# Stability of a bias point on the negative-resistance branch

An n-well resistor driven into avalanche injection is modelled here by a static voltage that falls as the current rises. A bias point on this falling branch satisfies the circuit equations at rest, but in the linearized equations all small deviations from it decay exponentially only if two inequalities hold. With falling slope $-r$, source resistance $R$, parallel capacitance $C$ and build-up coefficient $L$, they are

$$R>r\qquad\text{and}\qquad rRC<L .$$

The first concerns the load line. The second compares two speeds. Both follow from the equations of motion below.

## 1. Premises and sign conventions

The resistor has two terminals. $V$ is the voltage across them, and $I$ is the conduction current entering the positive terminal. The model rests on four premises.

1. **Static characteristic.** At rest the device obeys $V=F(I)$, where $F$ is a single-valued, continuously differentiable function of the current. It does not change during the pulse, so heating is left out. The current density is uniform across the width, so one variable $I$ describes the conduction.
2. **Build-up delay.** The current cannot jump. It grows when the applied voltage exceeds the static voltage for the present current:

$$L\,\frac{dI}{dt}=V-F(I),\qquad L>0. \tag{1}$$

The coefficient $L$ has the unit of an inductance, but here it represents the time needed to build up the current, not a magnetic field.

3. **Capacitance.** A constant capacitance $C>0$ lies across the terminals, in parallel with the whole conduction path described by (1).
4. **Source.** A constant voltage $V_s$ feeds the terminals through a resistance $R>0$.

The current through $R$ divides between the capacitance and the conduction path. Kirchhoff's current law gives

$$C\,\frac{dV}{dt}=\frac{V_s-V}{R}-I. \tag{2}$$

Equations (1) and (2) determine the motion of $V$ and $I$.

## 2. The pulse tester as a source

Let the tester feed the device through a lossless line of characteristic impedance $Z_0$. At the device end, a forward wave $V_+$ and a reflected wave $V_-$ add up to

$$V=V_++V_-,\qquad I_{\text{line}}=\frac{V_+-V_-}{Z_0}.$$

Eliminating $V_-$ gives

$$V=2V_+-Z_0I_{\text{line}} .$$

Let the far end absorb the reflected wave. Then $V_+$ does not depend on what the device does, and it is constant on the flat part of the pulse. The line therefore acts as the source of premise 4, with

$$V_s=2V_+,\qquad R=Z_0. \tag{3}$$

## 3. The bias point

At a bias point $(V_0,I_0)$ both time derivatives vanish. Equations (1) and (2) then require

$$V_0=F(I_0),\qquad V_s=V_0+RI_0. \tag{4}$$

This is the intersection of the static characteristic with the load line. On the falling branch the slope is negative, and its magnitude is called $r$:

$$F'(I_0)=-r,\qquad r>0. \tag{5}$$

## 4. Small deviations

Write $V=V_0+v$ and $I=I_0+i$. To first order in $i$,

$$F(I_0+i)=F(I_0)-r\,i .$$

Insert this into (1) and (2). The constant terms cancel by (4), which leaves

$$L\,\frac{di}{dt}=v+r\,i,\qquad C\,\frac{dv}{dt}=-\frac{v}{R}-i. \tag{6}$$

In matrix form,

$$\frac{d}{dt}\begin{pmatrix}v\\ i\end{pmatrix}=A\begin{pmatrix}v\\ i\end{pmatrix},\qquad
A=\begin{pmatrix}-\dfrac{1}{RC}&-\dfrac1C\\ \dfrac1L&\dfrac rL\end{pmatrix}.$$

A solution proportional to $e^{st}$ exists if $\det(s\mathbf 1-A)=0$. Written out, this is

$$\left(s+\frac1{RC}\right)\left(s-\frac rL\right)+\frac1{LC}=0,$$

and after multiplication

$$s^2-Ts+D=0,\qquad T=\frac rL-\frac1{RC},\qquad D=\frac1{LC}\left(1-\frac rR\right). \tag{7}$$

$T$ is the trace of $A$ and $D$ is its determinant. They are the sum and the product of the two roots.

## 5. The stability criterion

The signs of $T$ and $D$ fix the signs of the real parts of the roots.

- If $D<0$, the product of the roots is negative. A complex-conjugate pair has a positive product, so the roots are real, and they have opposite signs. One deviation grows.
- If $D>0$ and the roots are real, they have the same sign, which is the sign of their sum $T$.
- If $D>0$ and the roots are complex, they are conjugates with common real part $T/2$.

Both real parts are therefore negative if and only if $D>0$ and $T<0$. Since $L$, $C$ and $R$ are positive, (7) turns these conditions into

$$D>0\iff R>r,\qquad\qquad T<0\iff \frac rL<\frac1{RC}\iff rRC<L. \tag{8}$$

Lyapunov's indirect method carries this result over to the nonlinear equations (1) and (2), whose right-hand sides are continuously differentiable. If both real parts are negative, the bias point is asymptotically stable. If at least one is positive, it is unstable. This gives the following cases.

| Source resistance | Delay condition | Bias point |
|---|---|---|
| $R>r$ | $rRC<L$ | asymptotically stable |
| $R>r$ | $rRC>L$ | unstable, both real parts positive |
| $R<r$ | either | unstable, one growing and one decaying real mode |

If one of the inequalities becomes an equality while the other still holds, a root lies on the imaginary axis. The linear equations then do not decide the nonlinear stability.

## 6. What the two inequalities mean

**The load line.** Define $G(I)=F(I)+RI$. By (4), bias points are the solutions of $G(I)=V_s$. At the point considered, $G'(I_0)=R-r$.

Suppose $R<r$, and let $G$ tend to $+\infty$ for large positive current and to $-\infty$ for large negative current. Then $G$ falls through $V_s$ at $I_0$: it lies above $V_s$ just below $I_0$ and below $V_s$ just above $I_0$. By the intermediate value theorem there is at least one further bias point at lower current and one at higher current. The unstable point lies between them.

**The race between two time constants.** Hold the voltage fixed, so that $v=0$. The first equation in (6) becomes $di/dt=(r/L)\,i$, and the current deviation grows with time constant $L/r$. Now hold the current fixed, so that $i=0$. The second equation gives $dv/dt=-v/(RC)$, and the voltage deviation decays with time constant $RC$. The condition $rRC<L$ is the same as

$$RC<\frac Lr .$$

The terminal voltage must relax faster than the current runs away at fixed voltage. A large capacitance holds the voltage and so gives the current time to run away, even if the load line satisfies $R>r$.

## 7. The window of source resistance

The two conditions together read

$$r<R<\frac{L}{rC}. \tag{9}$$

A suitable $R$ exists if and only if the upper bound exceeds the lower one:

$$C<\frac{L}{r^2}. \tag{10}$$

If $C$ is at least $L/r^2$, no source resistance satisfies both inequalities. If $R$ is fixed by the tester and $R>r$, the second inequality requires a capacitance below

$$C_c=\frac{L}{rR}. \tag{11}$$

Since $R>r$, this limit is lower than $L/r^2$.

## 8. Why the delay cannot be dropped

Setting $L=0$ in (6) forces $v=-ri$. The second equation then becomes

$$\frac{dv}{dt}=s_0v,\qquad s_0=\frac{1}{rC}\left(1-\frac rR\right).$$

This reduced equation predicts decay for $R<r$ and growth for $R>r$, the reverse of the load-line condition. The full equation shows where the contradiction comes from. Multiply (7) by $L$:

$$Ls^2-\left(r-\frac{L}{RC}\right)s+\frac1C\left(1-\frac rR\right)=0 .$$

As $L\to0$ with the other quantities fixed, one root tends to $s_0$. The sum of the roots, $r/L-1/(RC)$, tends to $+\infty$, so the other root does too. Setting $L=0$ removes this fast-growing mode from the description. The point with $R<r$ then appears stable although it is not.

## 9. Ringing and the stability border

The discriminant of (7) can be rearranged with the identity $(a-b)^2+4ab=(a+b)^2$, where $a=r/L$ and $b=1/(RC)$:

$$T^2-4D=\left(\frac rL+\frac1{RC}\right)^2-\frac4{LC}. \tag{12}$$

If this is negative, deviations oscillate as they decay or grow. The roots are $s=\sigma\pm j\omega$, with $j^2=-1$ and

$$\sigma=\frac T2,\qquad \omega=\sqrt{D-\sigma^2}. \tag{13}$$

At $C=C_c$ the trace vanishes. For $R>r$ the roots are then purely imaginary, with angular frequency

$$\omega_c=\sqrt D=\frac{\sqrt{r(R-r)}}{L}. \tag{14}$$

A power balance checks this border. Multiply the two equations in (6) by $i$ and $v$, respectively, and add them:

$$\frac{d}{dt}\left(\frac{Cv^2}{2}+\frac{Li^2}{2}\right)=ri^2-\frac{v^2}{R}. \tag{15}$$

The falling characteristic feeds the deviation, and the source resistance damps it. For a steady sinusoidal deviation at $\omega_c$, the first equation in (6) relates the amplitudes by

$$|v|^2=(L^2\omega_c^2+r^2)|i|^2=rR\,|i|^2 .$$

Hence $|v|^2/R=r|i|^2$. Averaged over a period, the supplied and dissipated terms in (15) cancel, as they must at the border.

## 10. Where the growing oscillation leads

Two further premises decide the motion far from an unstable point with $R>r$ and $rRC>L$. Let $F'(I)>-R$ at every current, and let $IF(I)\ge bI^2$ with a constant $b>0$.

The first premise makes $G(I)=F(I)+RI$ strictly increasing, so the bias point is the sole one. For the second, define $E=CV^2/2+LI^2/2$. Equations (1) and (2) give

$$\frac{dE}{dt}=\frac{V(V_s-V)}{R}-IF(I)\le\frac{V_s^2}{4R}-\frac{(V-V_s/2)^2}{R}-bI^2 .$$

The right-hand side is negative outside an ellipse in the $(V,I)$ plane. $E$ therefore decreases at large distances, and every trajectory remains bounded.

Both roots at the bias point have positive real parts, so a trajectory that starts elsewhere cannot approach it. The Poincaré–Bendixson theorem then applies: a bounded trajectory in the plane whose limit set contains no rest point approaches a periodic orbit. With $V_s$ held constant, the circuit tends to a sustained oscillation.

## 11. Numerical illustration: an n-well resistor on a pulse tester

Consider a model n-well resistor on a tester with line impedance $Z_0=$ 50 Ω and a pulse of 100 ns. By (3), $R=Z_0$. The static characteristic is assumed to be

$$F(I)=\frac{R_aI}{1+(I/I_1)^2}+R_bI,$$

with assumed parameters $R_a=$ 320 Ω, $R_b=$ 10 Ω and $I_1=$ 0.1 A. The build-up coefficient is assumed to be $L=$ 30 nH. All results below belong to this model.

**Bias point.** With $u=I/I_1$, the slope is

$$F'=R_b+R_a\frac{1-u^2}{(1+u^2)^2}.$$

The derivative of the fraction with respect to $u^2$ is $(u^2-3)/(1+u^2)^3$, so the slope is lowest at $u=\sqrt3$. Choose this steepest point of the falling branch as the bias point. There

$$r=\frac{R_a}{8}-R_b,\qquad I_0=\sqrt3\,I_1,\qquad V_0=\left(\frac{R_a}{4}+R_b\right)I_0 .$$

The values are $r=$ 30 Ω, $I_0=$ 0.173 A and $V_0=$ 15.6 V. By (4), the source voltage must be $V_s=$ 24.2 V. Since $R>r$, the load-line condition holds.

**Capacitance limit.** Equation (11) gives $C_c=$ 20 pF. At this border the oscillation frequency $\omega_c/(2\pi)$ is 130 MHz. Compare two assumed parallel capacitances, one on each side of the limit.

| Quantity | Small capacitance | Large capacitance |
|---|---|---|
| $C$ (pF) | 5 | 40 |
| $RC$ (ns) | 0.250 | 2 |
| $L/r$ (ns) | 1 | 1 |
| $\sigma$ (1/ns) | −1.50 | 0.250 |
| $\omega/(2\pi)$ (MHz) | 103 | 82.8 |
| Bias point | stable | unstable |

With the small capacitance, the envelope of a small deviation decays by a factor $e$ in 0.667 ns. The pulse lasts 150 such times. Equation (9) admits source resistances between 30 Ω and 200 Ω.

With the large capacitance, the envelope grows by a factor $e$ in 4 ns while the deviation is small. The static load line is unchanged, yet the bias point is lost. Another source resistance does not restore it, because the capacitance exceeds $L/r^2=$ 33.3 pF from (10).

The parallel capacitance $C$ is varied at fixed $r=$ 30 Ω and $L=$ 30 nH, and the two bounds of (9) on the source resistance are plotted against it. The stable window lies above the lower bound and below the upper one; it narrows as $C$ rises and closes where they cross, at 33.3 pF. At the tester's 50 Ω, the point for 5 pF lies inside the window, while at 40 pF there is no window left.

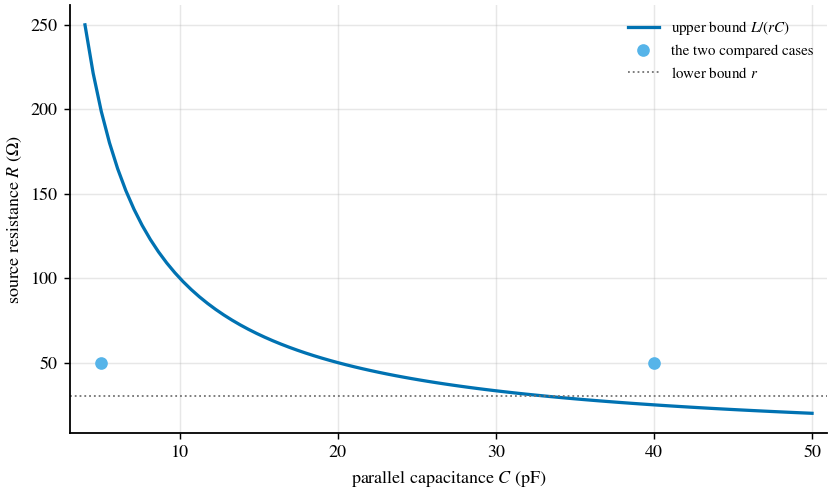

The model also meets the premises of Section 10: its lowest slope is $-r>-R$, and $IF(I)\ge R_bI^2$. If the source voltage were held constant beyond the pulse, the circuit with the large capacitance would approach a periodic oscillation from any starting state other than the bias point itself.